\section*{The Van Hove limit and the Pauli master equation}

Under the premises below, a level lying inside a continuous band and weakly coupled to it with strength $\lambda$ exchanges population with it on a time scale proportional to $\lambda^{-2}$. In the limit $\lambda\to0$ at fixed $\lambda^2t$ its occupation obeys the Pauli master equation with golden-rule rates.

\subsection*{Premises}

A level $|a\rangle$ is coupled to $N$ band states $|b\rangle$ (the Friedrichs model) by $H=H_0+\lambda V$, where
\begin{equation}
H_0=E_a|a\rangle\langle a|+\sum_bE_b|b\rangle\langle b|,\qquad
V=\sum_bV_{ab}\bigl(|a\rangle\langle b|+|b\rangle\langle a|\bigr).
\end{equation}
The states are orthonormal, $\lambda>0$ is dimensionless, and the phases of the $|b\rangle$ are chosen to make $V_{ab}$ real. The particles are noninteracting fermions, so the one-particle density matrix evolves as $\rho(t)=U\rho(0)U^\dagger$ with $U=e^{-iHt/\hbar}$. Its diagonal elements $P_a$ and $P_b$ are the mean occupations.

\textbf{(P1) Continuous spectrum.} The $E_b$ lie in a fixed bounded interval, $V_{ab}^2\le C_0/N$ with a constant $C_0$, and for every continuous function $\chi$
\begin{equation}\label{eq:cont}
\lim_{N\to\infty}\sum_bV_{ab}^2\,\chi(E_b)=\int S(E)\,\chi(E)\,dE .
\end{equation}
The coupling spectrum $S$ is continuous on the real line and vanishes outside the interval, and $S(E_a)>0$. Its total weight is $M=\int S\,dE$.

The sum in \eqref{eq:cont} is the diagonal element $\langle a|V\chi(H_0)V|a\rangle$, which stays finite as $N\to\infty$. In contrast, $\langle b|V\chi(H_0)V|b'\rangle=V_{ab}V_{ab'}\chi(E_a)$ is of order $1/N$, and $\langle a|V\chi(H_0)V|b\rangle=0$. This dominance of a diagonal element by a factor $N$ is the diagonal singularity of the model.

\textbf{(P2) Finite memory.} The correlation function of the coupling is absolutely integrable:
\begin{equation}\label{eq:k}
k(t)=\frac1{\hbar^2}\int S(E)\,e^{-i(E-E_a)t/\hbar}\,dE,\qquad
K=\int_0^\infty|k(t)|\,dt<\infty .
\end{equation}

\textbf{(P3) Initial state.} At $t=0$ the matrix $\rho$ is diagonal in the eigenstates of $H_0$, with $0\le P_a(0)\le1$ and $P_b(0)=f(E_b)$. The function $f$ is continuous, independent of $\lambda$, and lies between 0 and 1.

\textbf{(P4) Order of limits.} First $N\to\infty$ at fixed $t$ and $\lambda$. Then $\lambda\to0$ at fixed $\tau=\lambda^2t\ge0$, which is the Van Hove limit.

\subsection*{Statements}

\textbf{Theorem 1 (Pauli equation).} Under (P1)--(P4) each band occupation stays at $P_b=f(E_b)$, and $P_a$ converges, uniformly on bounded intervals of $\tau$, to the solution of
\begin{equation}\label{eq:pauli}
\frac{dP_a}{dt}=\sum_bW_{ab}\,(P_b-P_a),\qquad
W_{ab}=\frac{2\pi}{\hbar}\lambda^2|V_{ab}|^2\,\delta(E_a-E_b).
\end{equation}
The sum is read as an energy integral according to \eqref{eq:cont}. The solution depends on $\lambda$ and $t$ through $\Gamma t=\gamma\tau$:
\begin{equation}\label{eq:sol}
P_a=f(E_a)+\bigl[P_a(0)-f(E_a)\bigr]e^{-\Gamma t},\qquad
\Gamma=\lambda^2\gamma,\qquad \gamma=\frac{2\pi}{\hbar}S(E_a).
\end{equation}

\textbf{Theorem 2 (time window).} For $N\to\infty$ at fixed $\lambda$, the coefficient of $P_a(0)$ in $P_a(t)$ is the survival probability $|A(t)|^2$, where $A=e^{iE_at/\hbar}U_{aa}$. It starts quadratically:
\begin{equation}\label{eq:onset}
|A(t)|^2=1-\lambda^2Mt^2/\hbar^2+O(t^4).
\end{equation}
Take in particular a semi-elliptic band of half-width $B$ centred on the level,
\begin{equation}\label{eq:semi}
S(E)=\frac{2v^2}{\pi B^2}\sqrt{B^2-(E-E_a)^2},\qquad
g=\frac{\hbar\Gamma}{2B}=\frac{2\lambda^2v^2}{B^2}<\frac12 ,
\end{equation}
for which $M=v^2$. Then $|A|^2$ ends in an oscillating tail with an envelope proportional to $t^{-3}$, which takes over at a time $t_*$. For $g\ll1$ the ratio of $-\ln|A|^2$ to the Pauli value $\Gamma t$ is close to 1 when
\begin{equation}\label{eq:window}
t\gg\tau_c=\frac{\hbar}{B}\quad\text{and}\quad\Gamma(t_*-t)\gg1,\qquad
\Gamma t_*=5\ln\frac1g+O\Bigl(\ln\ln\frac1g\Bigr).
\end{equation}

\subsection*{Proof of Theorem 1}

\textbf{Step 1: the memory equation.} Put $c_b=e^{iE_bt/\hbar}U_{ba}$ and $\omega_b=(E_b-E_a)/\hbar$. The Schr\"odinger equation for the state that starts in $|a\rangle$ reads
\begin{equation}
i\hbar\dot A=\lambda\sum_bV_{ab}e^{-i\omega_bt}c_b,\qquad
i\hbar\dot c_b=\lambda V_{ab}e^{i\omega_bt}A,
\end{equation}
with $A(0)=1$ and $c_b(0)=0$. The second equation integrates to
\begin{equation}\label{eq:cb}
c_b(t)=-\frac{i\lambda}{\hbar}V_{ab}\int_0^te^{i\omega_bs}A(s)\,ds .
\end{equation}
Inserting this in the first gives a closed equation with the kernel $k_N(t)=\hbar^{-2}\sum_bV_{ab}^2e^{-i\omega_bt}$. By (P1), $k_N$ tends to $k$ at each $t$ and is bounded by $C_0/\hbar^2$. The $n$th term of the solution by iteration is therefore bounded by $(\lambda^2C_0t^2/\hbar^2)^n/(2n)!$ for all $N$. By dominated convergence, $A$ tends as $N\to\infty$ to the solution of
\begin{equation}\label{eq:mem}
\dot A(t)=-\lambda^2\int_0^tk(t-s)\,A(s)\,ds,\qquad A(0)=1 .
\end{equation}
Unitarity gives $|A|^2+\sum_b|c_b|^2=1$, so $|A|\le1$, and this bound persists in the limit.

\textbf{Step 2: the rate constant.} By (P2) the integrals
\begin{equation}
z=\int_0^\infty k(t)\,dt,\qquad R(u)=\int_u^\infty k(t)\,dt
\end{equation}
exist, and $R(u)\to0$ as $u\to\infty$. Since $S$ is real, $k(-t)=k(t)^*$. Since $S$ is continuous and $k$ is integrable, the Fourier inversion theorem applies to \eqref{eq:k} at $E=E_a$ and gives
\begin{equation}\label{eq:rez}
2\,\mathrm{Re}\,z=\int_{-\infty}^{\infty}k(t)\,dt=\frac{2\pi}{\hbar}S(E_a)=\gamma>0 .
\end{equation}

\textbf{Step 3: loss of memory.} Integrate \eqref{eq:mem} from 0 to $t$, exchange the two integrations, and use $\int_0^uk\,dt=z-R(u)$:
\begin{equation}\label{eq:int}
A(t)=1-\lambda^2z\int_0^tA(s)\,ds+r(t),\qquad
r(t)=\lambda^2\int_0^tR(t-s)\,A(s)\,ds .
\end{equation}
The first iterate contains the growing term $-\lambda^2zt$, which identifies $\lambda^2t$ as the variable to hold fixed. Because $|A|\le1$, the remainder obeys
\begin{equation}
|r(t)|\le\epsilon(t)=\lambda^2\int_0^t|R(u)|\,du=\tau\cdot\frac1t\int_0^t|R(u)|\,du .
\end{equation}
At fixed $\tau>0$ the time $t=\tau/\lambda^2$ goes to infinity. The mean of $|R|$ over $[0,t]$ then vanishes, because $R$ is bounded and tends to zero. Hence $\epsilon\to0$.

The function $e^{-\lambda^2zt}$ solves \eqref{eq:int} with $r$ omitted. The difference $D=A-e^{-\lambda^2zt}$ therefore satisfies $D=r-\lambda^2z\int_0^tD\,ds$. This is a first-order linear differential equation for $\int_0^tD\,ds$, and its solution gives
\begin{equation}
D(t)=r(t)-\lambda^2z\int_0^te^{-\lambda^2z(t-s)}\,r(s)\,ds .
\end{equation}
The function $\epsilon$ is nondecreasing, and by \eqref{eq:rez} the modulus of the exponential integrates to at most $2/(\lambda^2\gamma)$. Thus
\begin{equation}\label{eq:bound}
\bigl|A(t)-e^{-z\tau}\bigr|\le\Bigl(1+\frac{2|z|}{\gamma}\Bigr)\epsilon(t)\longrightarrow0 .
\end{equation}
On a bounded interval of $\tau$ the bound is largest at the upper end, so the convergence is uniform. It follows that $|A|^2\to e^{-\gamma\tau}$.

\textbf{Step 4: loss and gain.} By (P3) no cross terms enter the diagonal of $U\rho(0)U^\dagger$, so
\begin{equation}
P_a(t)=|A|^2P_a(0)+\sum_b|U_{ab}|^2f(E_b).
\end{equation}
The matrix $H$ is real and symmetric, so $U$ is symmetric and $|U_{ab}|=|c_b|$. As $N\to\infty$ the time integral in \eqref{eq:cb} converges uniformly in the energy, and \eqref{eq:cont} can be applied. With $\omega=(E-E_a)/\hbar$,
\begin{equation}\label{eq:gain}
P_a(t)=|A|^2P_a(0)+\int w(E,t)f(E)\,dE,\qquad
w=\frac{\lambda^2S(E)}{\hbar^2}\left|\int_0^te^{i\omega s}A(s)\,ds\right|^2 .
\end{equation}
The unitarity relation of Step 1 becomes $\int w\,dE=1-|A|^2$.

\textbf{Step 5: energy conservation.} Equation \eqref{eq:mem} and (P2) give $|\dot A|\le\lambda^2K$. An integration by parts produces two boundary terms, each at most $1/|\omega|$, and an integral over $\dot A$:
\begin{equation}
\left|\int_0^te^{i\omega s}A\,ds\right|
=\frac1{|\omega|}\left|e^{i\omega t}A(t)-1-\int_0^te^{i\omega s}\dot A\,ds\right|
\le\frac{2+K\tau}{|\omega|}.
\end{equation}
For any $\eta>0$, the weight of $w$ in the region $|E-E_a|>\eta$ is therefore at most $\lambda^2M(2+K\tau)^2/\eta^2$. This vanishes in the Van Hove limit, so $w$ concentrates at $E_a$.

Let $m(\eta)$ be the maximum of $|f(E)-f(E_a)|$ for $|E-E_a|\le\eta$. Split the energy integral in \eqref{eq:gain} at $|E-E_a|=\eta$, and use $\int w\,dE\le1$ inside and $|f(E)-f(E_a)|\le1$ outside:
\begin{equation}
\Bigl|P_a-|A|^2P_a(0)-\bigl(1-|A|^2\bigr)f(E_a)\Bigr|
\le m(\eta)+\frac{\lambda^2M(2+K\tau)^2}{\eta^2}.
\end{equation}
Let $\lambda\to0$ and then $\eta\to0$. The right side vanishes because $f$ is continuous, and it does so uniformly on bounded intervals of $\tau$. Together with \eqref{eq:bound} this proves \eqref{eq:sol}.

\textbf{Step 6: the band occupations.} For the state that starts in $|b\rangle$, the Schr\"odinger equation gives
\begin{equation}
i\hbar\frac{d}{dt}\bigl(e^{iE_bt/\hbar}U_{bb}\bigr)=\lambda V_{ab}\,e^{iE_bt/\hbar}U_{ab}.
\end{equation}
By \eqref{eq:cb}, $|U_{ab}|\le\lambda|V_{ab}|t/\hbar$, so $1-|U_{bb}|\le\lambda^2V_{ab}^2t^2/(2\hbar^2)$. The occupation $P_b(t)$ is an average of initial occupations, all between 0 and 1, in which $f(E_b)$ has the weight $|U_{bb}|^2$. Hence
\begin{equation}
|P_b(t)-f(E_b)|\le1-|U_{bb}|^2\le\frac{\lambda^2C_0t^2}{N\hbar^2},
\end{equation}
which vanishes in the first limit of (P4).

\textbf{Step 7: the master equation.} With $P_b=f(E_b)$, the right side of \eqref{eq:pauli} is
\begin{equation}
\frac{2\pi\lambda^2}{\hbar}\int S(E)\,\delta(E_a-E)\bigl[f(E)-P_a\bigr]dE=\Gamma\bigl[f(E_a)-P_a\bigr].
\end{equation}
Differentiating \eqref{eq:sol} gives the same expression, which completes the proof. The trace of $\rho$ is conserved, so the band as a whole gains population at the rate $\sum_bW_{ab}(P_a-P_b)$.

\subsection*{Two consequences}

The limits in (P4) cannot be exchanged. At fixed $N$, with $E_a$ different from every $E_b$, an eigenvector of $H$ tends to $|a\rangle$ as $\lambda\to0$. Then $|A|\to1$ uniformly in time and no relaxation remains.

The direction of relaxation is set by (P3). Since $H$ is real, $U(-t)=U(t)^*$, and Step 4 gives $P_a(-t)=P_a(t)$. For either sign of $\tau$ the limit thus contains $e^{-\gamma|\tau|}$: the occupation relaxes away from the instant at which $\rho$ is diagonal.

\subsection*{Proof of Theorem 2}

\textbf{Onset.} Equation \eqref{eq:gain} shows that $|A|^2$ is the coefficient of $P_a(0)$. From \eqref{eq:mem}, $\dot A(0)=0$ and $\ddot A(0)=-\lambda^2k(0)=-\lambda^2M/\hbar^2$. The function $|A|^2$ is smooth because the band is bounded, and it is even in $t$. Its Taylor expansion is therefore \eqref{eq:onset}, with zero initial slope in place of the slope $-\Gamma$ of $e^{-\Gamma t}$.

\textbf{Solution for the semi-elliptic band.} Put $x=t/\tau_c$ and $y=(E-E_a)/B$. In the variable $x$, equation \eqref{eq:mem} has the kernel
\begin{equation}
\lambda^2\tau_c^2k=\frac g\pi\int_{-1}^1\sqrt{1-y^2}\,e^{-iyx}dy=g\,\frac{J_1(x)}{x},
\end{equation}
where $J_1$ is the Bessel function of order one. The kernel varies on the scale $t\sim\tau_c$ and its envelope falls as $x^{-3/2}$, so (P2) holds. Its Laplace transform with respect to $x$ is
\begin{equation}
\frac g\pi\int_{-1}^1\frac{\sqrt{1-y^2}}{\zeta+iy}\,dy=g\bigl(\sqrt{\zeta^2+1}-\zeta\bigr).
\end{equation}
The convolution theorem then gives the transform of $A$:
\begin{equation}
\hat A(\zeta)=\frac1{(1-g)\zeta+g\sqrt{\zeta^2+1}} .
\end{equation}
The root means $\zeta\sqrt{1+\zeta^{-2}}$ with the principal branch, and it has a cut from $-i$ to $i$. The principal root has a nonnegative real part, so the denominator has no zero off the cut. The inversion contour can thus be contracted onto the cut, on whose two sides $\zeta=\pm0-iy$ the root equals $\pm\sqrt{1-y^2}$. The difference between the two sides yields
\begin{equation}\label{eq:spec}
A=\int_{-1}^1n(y)\,e^{-iyx}dy,\qquad
n(y)=\frac g\pi\,\frac{\sqrt{1-y^2}}{g^2+(1-2g)y^2}.
\end{equation}

\textbf{Pole and edges.} For $x>0$, push the path in \eqref{eq:spec} into the lower half plane, onto the vertical lines $y=\pm1-iu$ with $u\ge0$. It crosses one pole, at $y=-iy_0$, which contributes $-2\pi i$ times its residue. The two lines contribute complex conjugate terms. Thus $A=A_p+A_e$, with
\begin{equation}\label{eq:pole}
A_p=Ze^{-y_0x},\qquad y_0=\frac g{\sqrt{1-2g}},\qquad Z=\frac{1-g}{1-2g},
\end{equation}
\begin{equation}\label{eq:edge}
A_e=2\,\mathrm{Re}\Bigl[ie^{-ix}\int_0^\infty n(1-iu)\,e^{-ux}du\Bigr].
\end{equation}
On the line $y=1-iu$ one has $|1-y^2|^{1/2}\le\sqrt{2u}+u$. The denominator of $n$ has the modulus $(1-2g)|y-iy_0||y+iy_0|\ge1-2g$. Integration over $u$ gives
\begin{equation}\label{eq:edgebound}
|A_e|\le\frac g{1-2g}\Bigl(\sqrt{\frac2\pi}\,x^{-3/2}+\frac2\pi\,x^{-2}\Bigr).
\end{equation}
For small $u$, $n(1-iu)\simeq g\sqrt{2u}\,e^{i\pi/4}/[\pi(1-g)^2]$. Watson's lemma then gives, for large $x$,
\begin{equation}\label{eq:tail}
A_e=Cx^{-3/2}\cos\Bigl(x-\frac{3\pi}4\Bigr)+O(x^{-5/2}),\qquad
C=\sqrt{\frac2\pi}\,\frac g{(1-g)^2}.
\end{equation}
This term outlasts the exponential $A_p$, so the envelope of $|A|^2$ ends as $t^{-3}$.

\textbf{The window.} Let $g\ll1$. Since $\Gamma t=2gx$, the decomposition gives
\begin{equation}\label{eq:ratio}
\frac{-\ln|A|^2}{\Gamma t}=\frac1{\sqrt{1-2g}}-\frac{\ln Z}{gx}-\frac{\ln|1+A_e/A_p|}{gx}.
\end{equation}
The first term is $1+O(g)$. The second is of order $1/x$, because $\ln Z=g+O(g^2)$, and it is small for $t\gg\tau_c$.

For $x\ge1$, the bound \eqref{eq:edgebound} shows that $|A_e/A_p|$ is at most of order $q(x)=(C/Z)x^{-3/2}e^{y_0x}$. The function $\ln q$ is convex, $q(1)$ is of order $g$, and $q$ grows without bound. Hence $q$ passes through 1 at a single point $x_*=t_*/\tau_c>1$, given by
\begin{equation}\label{eq:star}
y_0x_*=\ln\frac ZC+\frac32\ln x_* .
\end{equation}
While $gx\le1$, the third term of \eqref{eq:ratio} is of order $x^{-5/2}$. For $gx>1$ it is small as long as $q$ is small, which is the case for $\Gamma(t_*-t)\gg1$.

As $g\to0$, $y_0\simeq g$ and $\ln(Z/C)=\ln(1/g)+O(1)$. Writing $\ln x_*=\ln(1/g)+\ln(gx_*)$ turns \eqref{eq:star} into $gx_*=\frac52\ln(1/g)+O(\ln\ln(1/g))$, which proves \eqref{eq:window}. In units of $1/\Gamma$ the lower end of the window, $\Gamma\tau_c=2g$, goes to zero and the upper end goes to infinity. The Van Hove limit therefore removes both the onset and the tail.

\textbf{Final occupation at finite coupling.} By \eqref{eq:pole} and \eqref{eq:edgebound}, $A$ is integrable over time. As $t\to\infty$ the time integral in \eqref{eq:gain} tends to $\tau_c\hat A(+0-iy)$, so $w\to n(y)/B$ and
\begin{equation}\label{eq:final}
P_a(\infty)=\int_{-1}^1n(y)\,f(E_a+By)\,dy .
\end{equation}
For $g\ll1$ the weight $n$ is a peak of full width $\hbar\Gamma$ in energy. The Pauli value $f(E_a)$ is approached when $f$ varies little across this peak.

\subsection*{Illustration: a hydrogen level on Al(100)}

Model a hydrogen atom at a fixed position on Al(100) by one spin orbital, without electron repulsion, coupled to the band \eqref{eq:semi}. Energies are measured from the vacuum level. The compiled work function of $4.31$ eV (Tran 2019) places the Fermi level at $E_F=-4.31$ eV, and $f$ is the Fermi--Dirac function at $300$ K. The assumed parameters are the level energy $E_a=-6$ eV, the half-width $B=5$ eV and the coupling $\lambda v=0.5$ eV. The results below are those of this model.

Equations \eqref{eq:sol} and \eqref{eq:semi} give $g=0.0200$, a width $\hbar\Gamma=0.200$ eV and a relaxation time $1/\Gamma=3.29$ fs. The correlation time is $\tau_c=0.132$ fs. Equation \eqref{eq:star} gives $t_*=89.7$ fs, or $\Gamma t_*=27.2$. The table compares the Pauli exponent with the one obtained from \eqref{eq:spec}, or equivalently from \eqref{eq:pole} and \eqref{eq:edge}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t/\tau_c$ & $t$ (fs) & $\Gamma t$ & $-\ln|A|^2$ & $-\ln|A|^2/(\Gamma t)$\\
\hline
$0.5$ & $0.0658$ & $0.0200$ & $0.00249$ & $0.124$\\
$2$ & $0.263$ & $0.0800$ & $0.0371$ & $0.464$\\
$20$ & $2.63$ & $0.800$ & $0.775$ & $0.969$\\
$200$ & $26.3$ & $8$ & $8.12$ & $1.02$\\
$2000$ & $263$ & $80$ & $31.2$ & $0.390$\\
\hline
\end{tabular}
\end{center}

The first row follows the quadratic onset \eqref{eq:onset}, which gives $gx^2/2=0.00250$. The third and fourth rows lie in the window and agree with the Pauli exponent to within 5 percent. The last row lies beyond $t_*$ and follows the tail \eqref{eq:tail}.

The plot below shows the ratio $-\ln|A|^2/(\Gamma t)$ against $t/\tau_c$ on a logarithmic axis, for $g=0.0200$. The ratio is still far below the Pauli value 1 at $t=\tau_c$ and forms a plateau only for $t\gg\tau_c$: it reaches $0.969$ at $t=20\,\tau_c$ and then stays close to 1 until $t$ nears $t_*=681\,\tau_c$. Beyond $t_*$ it falls away, because the oscillating power-law tail decays more slowly than the exponential.

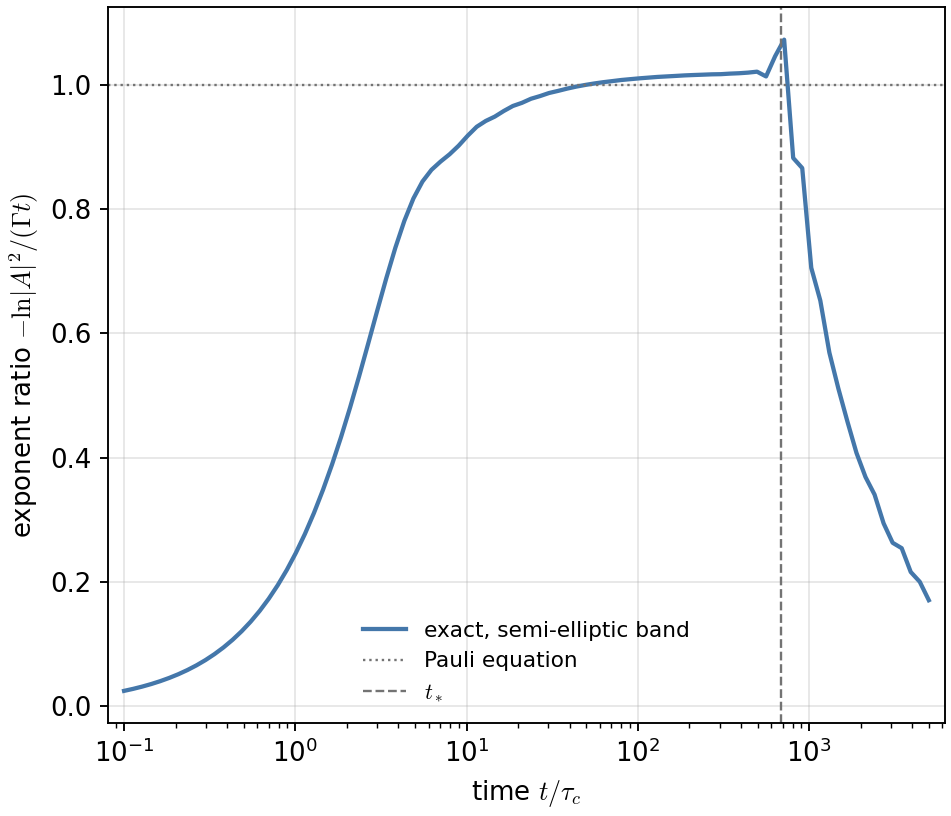

If the level is empty at $t=0$, the Pauli equation fills it as $P_a=f(E_a)(1-e^{-\Gamma t})$, with $f(E_a)=1.000$. Half of this value is reached after $(\ln2)/\Gamma=2.28$ fs. At the assumed finite coupling, \eqref{eq:final} gives $P_a(\infty)=0.990$. The deficit of $0.010$ is the weight of the broadened level in the empty band states above $E_F$.